# Surface potential of a partly filled surface-channel CCD well

## 1. Result

A gate on oxidised p-type silicon holds an electron packet at the silicon surface. Let $Q_n\ge 0$ be the magnitude of the packet's charge per area. With

$$V=V_G-V_{FB}-\frac{Q_n}{C_{ox}},\qquad V_0=\frac{q\,\varepsilon_s N_A}{C_{ox}^2},$$

the surface potential in deep depletion is

$$\psi_s=V+V_0-\sqrt{V_0^2+2VV_0},\qquad 0\le Q_n\le C_{ox}(V_G-V_{FB}).$$

Symbols:

- $q>0$: elementary charge.
- $V_G$: gate voltage against the silicon bulk; $V_{FB}$: flat-band voltage.
- $N_A$: acceptor density.
- $\varepsilon_s,\ \varepsilon_{ox}$: absolute permittivities of silicon and oxide.
- $d$: oxide thickness; $C_{ox}=\varepsilon_{ox}/d$: oxide capacitance per area.

## 2. Premises and conventions

**Axis.** $x$ points from the gate into the silicon. The oxide fills $-d<x<0$, the silicon $x>0$. The field $E$ is positive when it points into the silicon.

**Potential.** $E=-d\psi/dx$, and $\psi=0$ in the neutral bulk. The surface potential is $\psi_s=\psi(0)$. An electron has the potential energy $-q\psi$, so a larger $\psi_s$ means a deeper well.

**P1. One dimension.** Charge and potential under the gate depend on $x$ alone.

**P2. Depletion approximation.** $N_A$ is uniform and the acceptors are ionised. The charge density is $-qN_A$ for $0<x<W$ and zero for $x>W$. The field vanishes at $x=W$.

**P3. Deep depletion.** The packet is not in equilibrium with the bulk. Its charge $Q_n$ is prescribed, and generation and recombination do not change it during the time considered.

**P4. Sheet of electrons.** The packet is a sheet of zero thickness at $x=0$, with charge $-Q_n$ per area.

**P5. Fixed oxide charge.** The oxide may hold a charge density $\rho(x)$ and an interface charge $Q_f$ per area. Neither depends on $V_G$ or $Q_n$.

**P6. Electrodes.** The gate is an equipotential, and no voltage drops in the neutral bulk. The contact potential difference $\Phi$ between gate and bulk is constant.

## 3. Silicon: field and potential

Gauss's law in the depleted layer reads

$$\varepsilon_s\frac{dE}{dx}=-qN_A .$$

Integrate from $x$ to $W$ and use $E(W)=0$:

$$E(x)=\frac{qN_A}{\varepsilon_s}(W-x),\qquad 0<x<W. \tag{1}$$

Integrate the field from the surface to the edge of the layer, where $\psi=0$:

$$\psi_s=\int_0^W E\,dx=\frac{qN_AW^2}{2\varepsilon_s}. \tag{2}$$

The displacement just inside the silicon, below the electron sheet, is

$$D_s=\varepsilon_sE(0^+)=qN_AW. \tag{3}$$

Since $W\ge0$, equation (2) gives $W=\sqrt{2\varepsilon_s\psi_s/(qN_A)}$. Insert this in (3):

$$D_s=\sqrt{2q\varepsilon_sN_A\psi_s}. \tag{4}$$

The packet does not appear in (1) to (4). It acts on $\psi_s$ through the oxide field, which comes next.

## 4. Oxide: voltage drop

Apply Gauss's law to a thin box around $x=0$. It encloses $-Q_n+Q_f$ per area, so

$$D_s-D(0^-)=-Q_n+Q_f
\quad\Longrightarrow\quad
D(0^-)=D_s+Q_n-Q_f .$$

Inside the oxide $dD/dx=\rho$. Therefore

$$D(x)=D_s+Q_n-Q_f-\int_x^0\rho(x')\,dx' .$$

The oxide voltage is the potential at $-d$ minus that at $0$:

$$V_{ox}=\frac1{\varepsilon_{ox}}\int_{-d}^0D(x)\,dx .$$

In the double integral over $\rho$, exchange the order of integration. For a given $x'$ the variable $x$ runs from $-d$ to $x'$, which gives the factor $x'+d$:

$$V_{ox}=\frac{D_s+Q_n}{C_{ox}}-K,\qquad
K=\frac{Q_f}{C_{ox}}+\frac1{\varepsilon_{ox}}\int_{-d}^0(x'+d)\,\rho(x')\,dx'. \tag{5}$$

By P5, $K$ is constant.

## 5. Voltage balance

The gate voltage is the sum of the contact term, the oxide drop and the silicon drop:

$$V_G=\Phi+V_{ox}+\psi_s=\Phi-K+\frac{D_s+Q_n}{C_{ox}}+\psi_s .$$

The flat-band voltage is the gate voltage at which the silicon is field-free and holds no packet. Set $D_s=0$, $Q_n=0$ and $\psi_s=0$:

$$V_{FB}=\Phi-K .$$

Subtract this from the preceding line. The contact term and the fixed oxide charge drop out together:

$$V_G-V_{FB}=\psi_s+\frac{qN_AW}{C_{ox}}+\frac{Q_n}{C_{ox}}. \tag{6}$$

Move the packet term to the left. The left side becomes $V$ as defined in section 1. Equation (4) gives

$$\frac{D_s}{C_{ox}}=\frac{\sqrt{2q\varepsilon_sN_A\psi_s}}{C_{ox}}=\sqrt{2V_0\psi_s},$$

and hence

$$V=\psi_s+\sqrt{2V_0\psi_s}. \tag{7}$$

A packet thus has the same effect on $\psi_s$ as a reduction of the gate voltage by $Q_n/C_{ox}$.

## 6. Solution for the surface potential

**Existence and uniqueness.** The right side of (7) is zero at $\psi_s=0$, increases strictly and grows without bound. Each $V\ge0$ therefore has one solution $\psi_s\ge0$. For $V<0$ there is none, since both terms on the right are non-negative. The condition $V\ge0$ is the range of $Q_n$ in section 1.

**Quadratic equation.** Put $u=\sqrt{\psi_s}\ge0$:

$$u^2+\sqrt{2V_0}\,u-V=0 .$$

Its roots are

$$u=-\sqrt{\frac{V_0}{2}}\pm\sqrt{\frac{V_0}{2}+V}.$$

The lower sign gives $u<0$ and is excluded. The upper sign gives

$$\psi_s=\left(\sqrt{V+\frac{V_0}{2}}-\sqrt{\frac{V_0}{2}}\right)^2. \tag{8}$$

**Expansion of the square.** The two squared terms add to $V+V_0$. The cross term is

$$-2\sqrt{\frac{V_0}{2}\left(V+\frac{V_0}{2}\right)}=-\sqrt{V_0^2+2VV_0}.$$

Therefore

$$\boxed{\;\psi_s=V+V_0-\sqrt{V_0^2+2VV_0}\;} \tag{9}$$

**Check at one point.** Take $W=\varepsilon_s/C_{ox}$. Then (2) gives $\psi_s=V_0/2$, and the depletion charge drops $qN_AW/C_{ox}=V_0$ across the oxide. The sum is $V=3V_0/2$. In (9) the square root is then $2V_0$, and $\psi_s=V_0/2$ as required.

**Limits.** For fixed $V_0>0$:

$$\frac{\psi_s}{V^2}\to\frac1{2V_0}\quad(V\to0),\qquad
\frac{\psi_s}{V}\to1\quad(V\to\infty).$$

The first follows from the expansion of the square root to second order in $V/V_0$. The second follows because the square root grows as $\sqrt V$.

## 7. Depletion width

From (7), the oxide drop due to the acceptors is $qN_AW/C_{ox}=V-\psi_s$. Insert (9):

$$\frac{qN_AW}{C_{ox}}=\sqrt{V_0^2+2VV_0}-V_0 .$$

Since $V_0C_{ox}/(qN_A)=\varepsilon_s/C_{ox}$,

$$W=\frac{\varepsilon_s}{C_{ox}}\left(\frac{\sqrt{V_0^2+2VV_0}}{V_0}-1\right). \tag{10}$$

As $Q_n$ rises at fixed gate voltage, $V$ falls, and with it $W$. The depleted layer retracts as the well fills.

## 8. Response to a small packet

Hold $V_G$ fixed and differentiate (6). From (2), $d\psi_s=(qN_AW/\varepsilon_s)\,dW$, so for $W>0$

$$qN_A\,dW=C_D\,d\psi_s,\qquad C_D=\frac{\varepsilon_s}{W}.$$

The differential of (6) becomes

$$0=d\psi_s\left(1+\frac{C_D}{C_{ox}}\right)+\frac{dQ_n}{C_{ox}},$$

which gives

$$\frac{d\psi_s}{dQ_n}=-\frac1{C_{ox}+C_D}. \tag{11}$$

The packet sees the oxide and the depleted layer as two capacitances in parallel. Added electrons lower $\psi_s$ and make the well shallower.

**Charge on the gate.** The gate charge per area is $D(-d)$, which equals $qN_AW+Q_n$ plus a constant. Its change is

$$dQ_G=dQ_n+C_D\,d\psi_s=g\,dQ_n,\qquad g=\frac{C_{ox}}{C_{ox}+C_D}.$$

The fraction $g$ of the added electron charge is balanced on the gate. The rest, $1-g$, is balanced by the loss of negative acceptor charge as the layer retracts. With (10),

$$g=1-\frac{V_0}{\sqrt{V_0^2+2VV_0}}. \tag{12}$$

The same expression is $d\psi_s/dV$ from (9), as the chain rule with $dV=-dQ_n/C_{ox}$ demands.

**Curvature.** Differentiate (9) twice:

$$\frac{d^2\psi_s}{dQ_n^2}=\frac1{C_{ox}^2}\,\frac{V_0^2}{(V_0^2+2VV_0)^{3/2}}>0 .$$

The curve $\psi_s(Q_n)$ is convex. Equal successive packets lower the surface potential by decreasing steps.

## 9. Response to a finite packet

Let the index $0$ mark the empty well and $1$ the well with the packet $Q_n$, both at the same $V_G$. Subtract (6) for state 1 from (6) for state 0:

$$Q_n=C_{ox}(\psi_0-\psi_1)+qN_A(W_0-W_1).$$

From (2),

$$\psi_0-\psi_1=\frac{qN_A}{2\varepsilon_s}(W_0-W_1)(W_0+W_1).$$

Eliminate $W_0-W_1$:

$$\psi_0-\psi_1=\frac{Q_n}{C_{ox}+\bar C},\qquad \bar C=\frac{2\varepsilon_s}{W_0+W_1}. \tag{13}$$

The capacitance that belongs to a finite packet is that of a layer with the arithmetic mean of the two depletion widths. No linearisation enters.

**Levelling with a neighbour.** Let an adjacent empty gate have the same $C_{ox}$, $N_A$ and $V_{FB}$, and a voltage $V_B$ with $V_{FB}\le V_B<V_G$. Apply P1 under each gate separately. By (7), equal surface potentials require equal $V$. The well is level with its neighbour when

$$V_G-\frac{Q_n}{C_{ox}}=V_B
\quad\Longrightarrow\quad Q_n=C_{ox}(V_G-V_B).$$

The doping cancels from this charge, although it enters both surface potentials.

## 10. Numerical illustration

**Data.** A model gate oxide of thickness 100 nm lies on p-silicon with $N_A$ = 10¹⁵ cm$^{-3}$ at 300 K. The gate voltage is 10 V. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The relative permittivity of the oxide, 3.9, and the flat-band voltage, −0.8 V, are assumed. The results are those of this model.

**Constants of the structure.**

- $C_{ox}$ = 3.45 × 10⁻⁴ F/m$^2$
- $V_0$ = 0.139 V

**Empty well.** Here $Q_n=0$ and $V=V_G-V_{FB}$ = 10.8 V. The square root in (9) is 1.74 V, so

$\psi_0$ = 10.8 V + 0.139 V − 1.74 V = **9.20 V**.

The depletion width is 3.45 µm. The acceptor charge drops the remaining 1.60 V across the oxide.

**The same well with a packet.** Let it receive 5 × 10¹¹ electrons per cm$^2$. Then $Q_n$ = 8.01 × 10⁻⁴ C/m$^2$ and $Q_n/C_{ox}$ = 2.32 V.

| Quantity | Empty | With packet |
|---|---|---|
| $V$ (V) | 10.8 | 8.48 |
| $\psi_s$ (V) | 9.20 | 7.08 |
| $W$ (µm) | 3.45 | 3.03 |
| $g$ | 0.920 | 0.910 |

The packet lowers the surface potential by 2.12 V. Divided by $Q_n/C_{ox}$, this is a mean gate share of 0.915, which lies between the two values of $g$ in the table, as convexity requires. Equation (13), with the mean width 3.24 µm, gives the same fall of 2.12 V.

Three acceptor densities, $N_A$ = 1 × 10¹⁴, 1 × 10¹⁵ and 1 × 10¹⁶ cm$^{-3}$, are compared in the plot of $\psi_s$ against the packet density $Q_n/q$, with $d$ = 100 nm, $V_G$ = 10 V and $V_{FB}$ = −0.8 V held fixed. Heavier doping makes the empty well shallower and the curve more visibly convex. All three curves nevertheless run to $\psi_s=0$ at the same charge, $Q_n=C_{ox}(V_G-V_{FB})$, which does not depend on the doping.

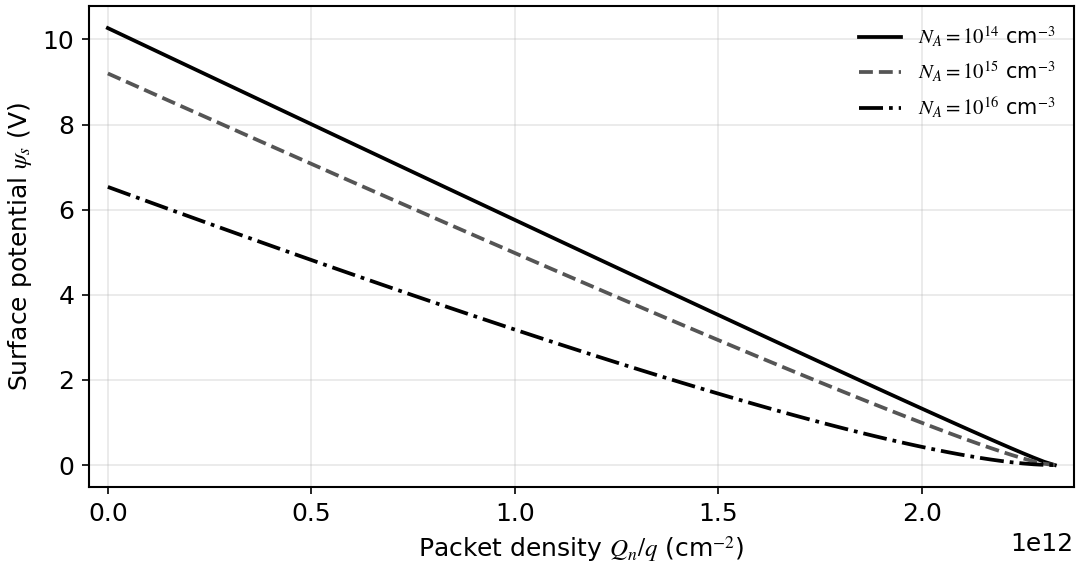

